Delay results for an inverter driving an identical one, from a first-order FinFET model with silicon-like values. Each device has two fins, and only their height changes. The wire between the inverters counts as pure capacitance. Following the lowest line in (c) from left to right, I change colour twice, so each height gets its own range of wires.

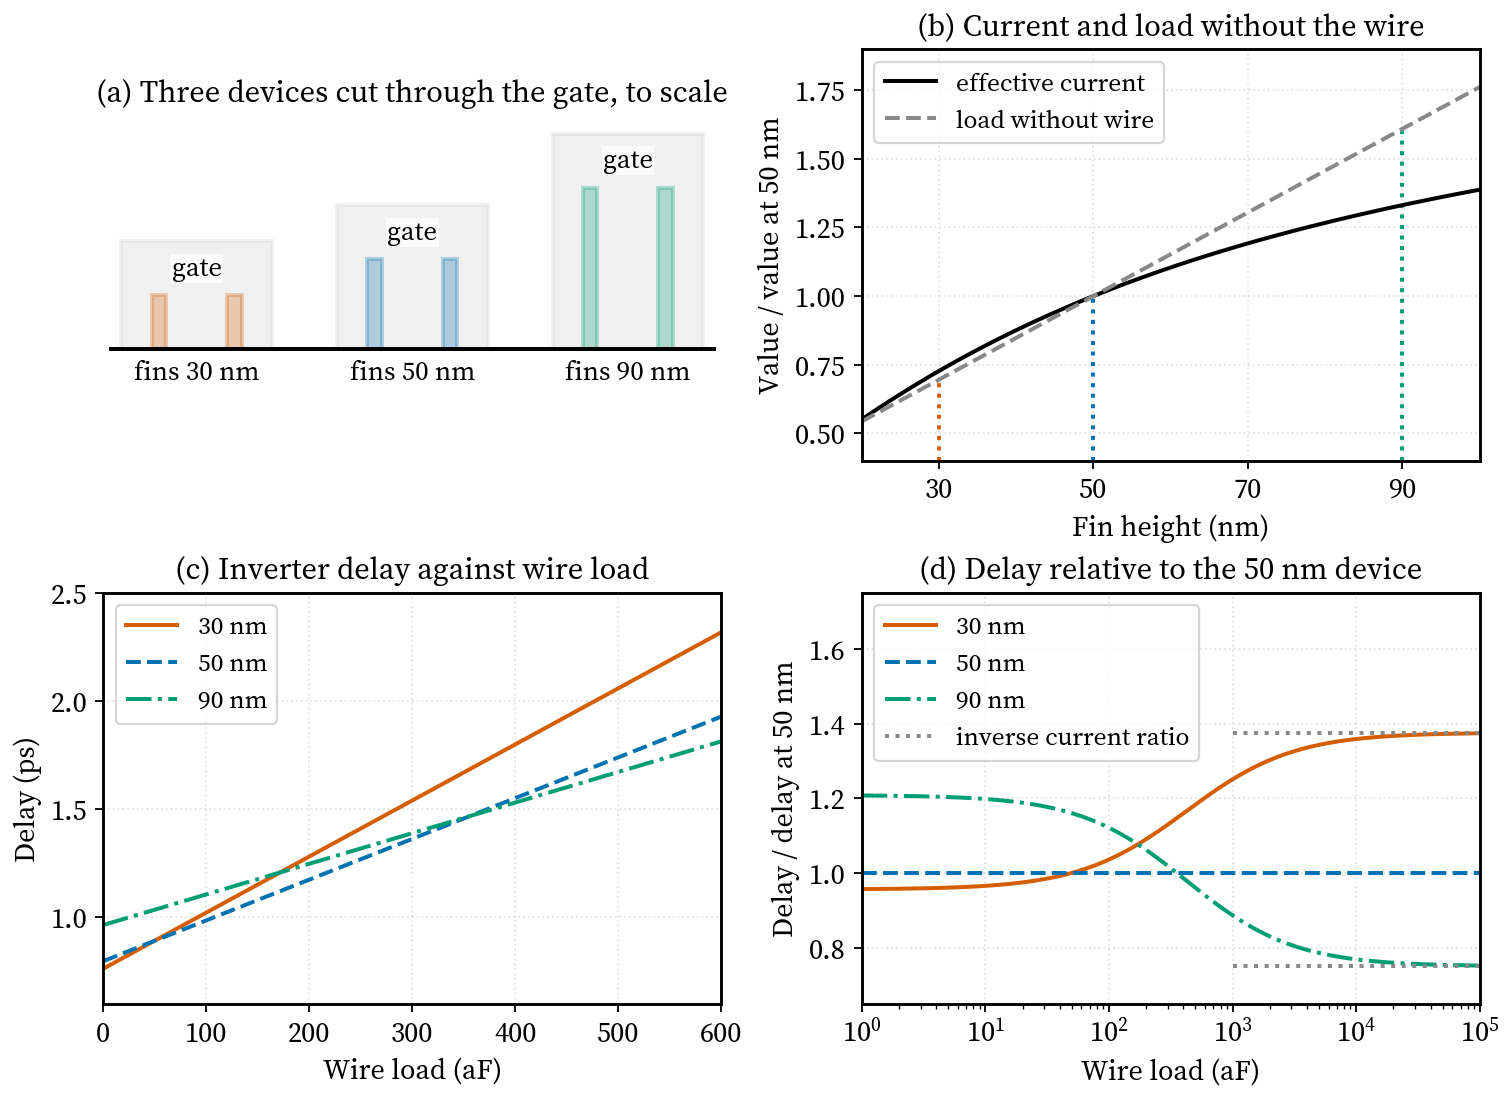

Can (b) predict where the 90 nm device takes over from the 50 nm one? Delay goes as total load over current. Relative to 50 nm, I read 1.61 for the tall device's load without wire and 1.33 for its current. With $C_{50}$ the 50 nm load without wire and $C_w$ the wire load, equal delays mean

$$\frac{1.61\,C_{50}+C_w}{1.33}=C_{50}+C_w \;\Rightarrow\; C_w=\frac{0.28}{0.33}\,C_{50}\approx 0.85\,C_{50}.$$

The blue line in (c) supplies $C_{50}$: it starts at 0.80 ps and gains 1.13 ps over 600 aF, so $C_{50}\approx 0.80\times600/1.13\approx 425$ aF. Takeover near 360 aF, and the teal and blue lines do cross there.

The other handover, from 30 to 50 nm, is where orange passes through 1 in (d). It comes early because at 30 nm the two curves in (b) nearly touch. To the left of it, the short fins save only about 4%; at the far right they cost nearly 40%.

Why does the current fall behind the load? My suspect is the source and drain contacts: their resistance stays the same however tall the fins are. Quick test: remove all series resistance. Current then scales with gated perimeter, twice the height plus the 8 nm width:

$$\frac{2\times90+8}{2\times50+8}=\frac{188}{108}\approx1.74.$$

That beats 1.61. The tall device would lead the 50 nm one even with no wire at all. For 30 nm the ratio is $68/108\approx0.63$, below its load in (b), so the short fins would lose everywhere.

So the three-way choice comes from the resistance. Better contacts would shift it towards tall fins, even for short wires.

Cost: the run behind this needed 0.05 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
